SOLUTION KEY
Surface-diffusion capture of fluorine atoms by an isolated recombination site

QUESTION

Fluorine atoms from a remote plasma source strike a yttria-coated chamber wall. The wall is modelled as a flat surface that holds weakly bound (physisorbed) atoms and carries isolated defects at which atoms recombine to F₂. Find the rate at which one defect collects weakly bound atoms, and the resulting loss probability per impact when the defects are sparse.

PREMISES AND SYMBOLS

P1. Gas atoms strike the surface with uniform flux J (atoms per area and time). A fraction s of the impacts outside the defects leads to physisorption; the other atoms return to the gas.
P2. A physisorbed atom diffuses with surface diffusion coefficient Dₛ and desorbs at the constant rate 1/τ. Physisorbed atoms do not react with one another.
P3. A defect is a disc of radius a. Every physisorbed atom that reaches its rim is captured, whether or not the defect already holds an atom.
P4. An empty defect binds the captured atom. At an occupied defect the captured atom combines with the bound one, and the F₂ leaves for the gas. Bound atoms leave in no other way.
P5. The state is steady, and s, Dₛ and τ are the same everywhere outside the defects.

n(r) is the number of physisorbed atoms per area at distance r from the centre of the defect. The surface diffusion length is L = √(Dₛτ), and x = a/L. I₀, I₁, K₀ and K₁ are the modified Bessel functions, and γ is Euler's constant. A prime denotes the derivative with respect to the argument.

(a) BALANCE EQUATION AND BOUNDARY CONDITIONS [5 marks]

Consider the ring between r and r + dr, with r > a. Three processes change its content:

adsorption: + sJ · 2πr dr
desorption: − (n/τ) · 2πr dr
diffusion: + d/dr(2πr Dₛ dn/dr) dr

The third line follows from Fick's law. The outward flow density is −Dₛ dn/dr, so the inward flow through a circle of radius r is 2πr Dₛ dn/dr. The ring gains the inward flow through its outer edge and loses the inward flow through its inner edge.

In the steady state the sum is zero. Division by 2πr dr gives

(Dₛ/r) d/dr(r dn/dr) − n/τ + sJ = 0.   (1)

Far from the defect the density is uniform, the diffusion term vanishes, and (1) gives

n → n∞ = sJτ for r → ∞.   (2)

At the rim every arriving atom is removed at once, so

n(a) = 0.   (3)

(b) DENSITY PROFILE [4 marks]

Measure length in units of L and describe the depletion by w:

ρ = r/L,   n = n∞(1 − w).

Insert this into (1) and divide by sJ. Since Dₛτ = L² and n∞/(sJτ) = 1, the result is

−(1/ρ) d/dρ(ρ dw/dρ) − (1 − w) + 1 = 0,

which simplifies to

w″ + w′/ρ = w.   (4)

This is the modified Bessel equation of order zero. Its general solution is

w = A K₀(ρ) + B I₀(ρ).

Condition (2) requires w → 0 for ρ → ∞. I₀ grows without bound and K₀ tends to zero, hence B = 0. Condition (3) requires w(x) = 1, hence A = 1/K₀(x). Therefore

w(r) = K₀(r/L)/K₀(a/L),
n(r) = sJτ [1 − K₀(r/L)/K₀(a/L)].   (5)

K₀ is positive and, because K₀′ = −K₁ < 0, decreasing. So w lies between 0 and 1 outside the defect, and n is nowhere negative.

(c) COLLECTION RATE [4 marks]

The collection rate R is the inward diffusive flow through the rim:

R = 2πa Dₛ (dn/dr) at r = a.

Differentiate (5) with K₀′ = −K₁:

dn/dr = (sJτ/L) K₁(r/L)/K₀(a/L).

At r = a this gives

R = 2πa (Dₛτ/L) sJ K₁(a/L)/K₀(a/L).

Because Dₛτ/L = L²/L = L,

R = 2πaL sJ K₁(a/L)/K₀(a/L).   (6)

Units: aL is an area and J is a number per area and time; s and the Bessel ratio are pure numbers. R is therefore a number of atoms per time.

(d) SECOND ROUTE: THE CAPTURE ZONE [5 marks]

Let p(r) be the probability that an atom physisorbed at distance r reaches the defect before it desorbs. During a short time dt the atom survives with probability 1 − dt/τ. It is displaced isotropically, with mean square displacement 2Dₛ dt along each of the two surface axes. Averaging the Taylor expansion of p over the displacement gives p + Dₛ dt ∇²p, since the linear terms average to zero. The probability before the step equals the mean probability after it:

p = (1 − dt/τ)(p + Dₛ dt ∇²p).

To first order in dt this is

Dₛ∇²p = p/τ,   or   L²∇²p = p.

An atom at the rim is captured, so p(a) = 1. An atom that starts ever farther away desorbs before arriving, so p → 0. These are the equation and conditions already solved for w, and therefore

p(r) = K₀(r/L)/K₀(a/L).   (7)

Atoms adsorb in the ring from r to r + dr at the rate sJ · 2πr dr, and the fraction p(r) of them is captured. Summing over all rings,

R = sJ ∫ₐ^∞ 2πr p(r) dr = [2πL² sJ/K₀(x)] ∫ₓ^∞ ρK₀(ρ) dρ.

Equation (4) for K₀ reads (ρK₀′)′ = ρK₀. With K₀′ = −K₁ this becomes (ρK₁)′ = −ρK₀. Since ρK₁ → 0 for ρ → ∞, the integral equals xK₁(x). With L²x = aL, equation (6) is recovered.

This route gives the capture zone a definite size. Write R = sJ 𝒜, where

𝒜 = 2πaL K₁(a/L)/K₀(a/L).   (8)

𝒜 is the area outside the defect that would supply the same rate if every atom adsorbed on it were captured. Arranged as a ring around the defect, it reaches out to the radius R_z given by

π(R_z² − a²) = 𝒜,   R_z = √(a² + 𝒜/π).   (9)

The zone has no sharp edge. The same integral, started at r instead of a, gives the fraction of captured atoms that were adsorbed beyond r:

f(r) = r K₁(r/L)/[a K₁(a/L)].   (10)

(e) LIMITING FORMS [3 marks]

Small defect, a ≪ L. For x → 0, xK₁(x) → 1 and K₀(x) → ln(2/x) − γ. Writing aL K₁/K₀ as L² · xK₁/K₀ gives

𝒜 → 2πL²/[ln(2L/a) − γ].   (11)

The diffusion length sets the scale of the area, and the radius of the defect enters through a logarithm.

Large defect, a ≫ L. For x → ∞ both K₀ and K₁ approach √(π/(2x)) e⁻ˣ, so their ratio tends to 1 and

𝒜 → 2πaL.   (12)

This is the area of a strip of width L along the circumference 2πa.

(f) LOSS PROBABILITY FOR SPARSE DEFECTS [5 marks]

Let there be Nₛ defects per area, each collecting at the isolated rate R. In the steady state the mean number of atoms held by a defect is constant. By P4 the R atoms captured per time then leave as R/2 molecules of F₂ per time. All R atoms are lost as free atoms, so the atom loss carries no further factor of 2 or 1/2.

The atoms lost per area and time are NₛR, and the impacts per area and time are J. The loss probability per impact through surface diffusion is therefore

g = NₛR/J = 2πaL s Nₛ K₁(a/L)/K₀(a/L).   (13)

The flux cancels because (1) is linear in n and J. Direct impacts on the discs are a separate channel and are not contained in g. They make up the fraction πa²Nₛ of all impacts, so that channel adds at most πa²Nₛ to the loss probability.

What "sparse" requires can be derived from a cell model. Give each defect a round cell of area 1/Nₛ, with radius

b = 1/√(πNₛ),

and let no net flow cross the cell edge. With β = b/L, equation (4) now has the conditions w(x) = 1 and w′(β) = 0. Its solution is

w = [K₀(ρ)I₁(β) + I₀(ρ)K₁(β)]/[K₀(x)I₁(β) + I₀(x)K₁(β)].   (14)

At ρ = x the numerator equals the denominator. At ρ = β the derivative of the numerator is −K₁(β)I₁(β) + I₁(β)K₁(β) = 0, where I₀′ = I₁ was used. Both conditions are met.

The collection rate is 2πaL sJ H with H = −w′(x). Dividing numerator and denominator by I₁(β) and setting ε = K₁(β)/I₁(β) gives

H = [K₁(x) − εI₁(x)]/[K₀(x) + εI₀(x)].   (15)

Subtract this from the isolated ratio:

K₁(x)/K₀(x) − H = ε[K₁(x)I₀(x) + K₀(x)I₁(x)]/{K₀(x)[K₀(x) + εI₀(x)]}.

The Wronskian relation I₀(x)K₁(x) + I₁(x)K₀(x) = 1/x simplifies the square bracket in the numerator. Division by K₁(x)/K₀(x) then gives the relative amount δ by which the cell rate lies below the isolated rate:

δ = ε/{xK₁(x)[K₀(x) + εI₀(x)]}.   (16)

Every factor is positive, so competition between defects lowers the rate. For β → ∞, K₁(β) tends to zero and I₁(β) grows without bound. Hence ε → 0 and δ → 0 at fixed x. Within the cell model, (13) is therefore the limit in which the cell radius b is large compared with L.

(g) NUMERICAL ILLUSTRATION: F ON YTTRIA WITH ISOLATED SURFACE DEFECTS [4 marks]

The given flux of F atoms is J = 10¹⁸ cm⁻² s⁻¹. The surface parameters are assumed, so the results belong to this model surface:

defect radius a = 0.3 nm (assumed)
surface diffusion coefficient Dₛ = 10⁻⁵ cm²/s (assumed)
residence time τ = 10 ns (assumed)
physisorption probability s = 0.5 (assumed)
defect density Nₛ = 10¹¹ cm⁻² (assumed)

Step 1. Diffusion length:
L = √(Dₛτ) = 3.16 nm, so x = a/L = 0.0949.

Step 2. Bessel functions:
K₀(x) = 2.48, K₁(x) = 10.4, and K₁(x)/K₀(x) = 4.20.

Step 3. Capture zone, from (8) and (9):
𝒜 = 25.0 nm² and R_z = 2.84 nm.
The small-defect form (11) gives 25.4 nm² for the same area. By (10), the fraction 0.122 of the captured atoms was adsorbed farther than 3L from the centre.

Step 4. Rate for one defect, from (6):
R = sJ𝒜 = 1.25 × 10⁵ atoms per second, which yields 6.25 × 10⁴ molecules of F₂ per second.

Step 5. Loss probability, from (13):
g = s Nₛ 𝒜 = 0.0125.
On average one atom is lost through surface diffusion per 80.0 impacts. Direct impacts on the discs can add at most πa²Nₛ = 2.83 × 10⁻⁴, which is less than g.

Step 6. Test of sparseness, from (16):
The cell radius is b = 17.8 nm, so β = 5.64. The cell rate lies below the isolated rate by the relative amount δ = 1.8 × 10⁻⁵.

The defect density Nₛ is varied in the plot of the loss probability through surface diffusion, from the isolated rate (13) and from the cell model (15), with a = 0.3 nm, Dₛ = 10⁻⁵ cm²/s, τ = 10 ns and s = 0.5 held fixed. The two curves coincide at low density and separate as b approaches L. At higher density the isolated form rises past s, while the cell model levels off below it.

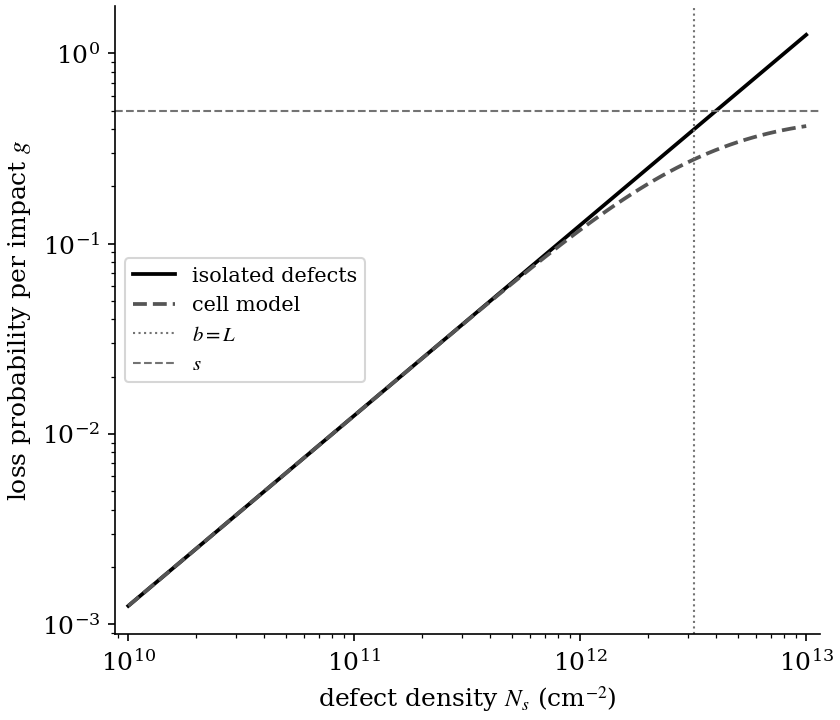

Result for the model surface: g = 0.0125 at a defect density of 10¹¹ cm⁻².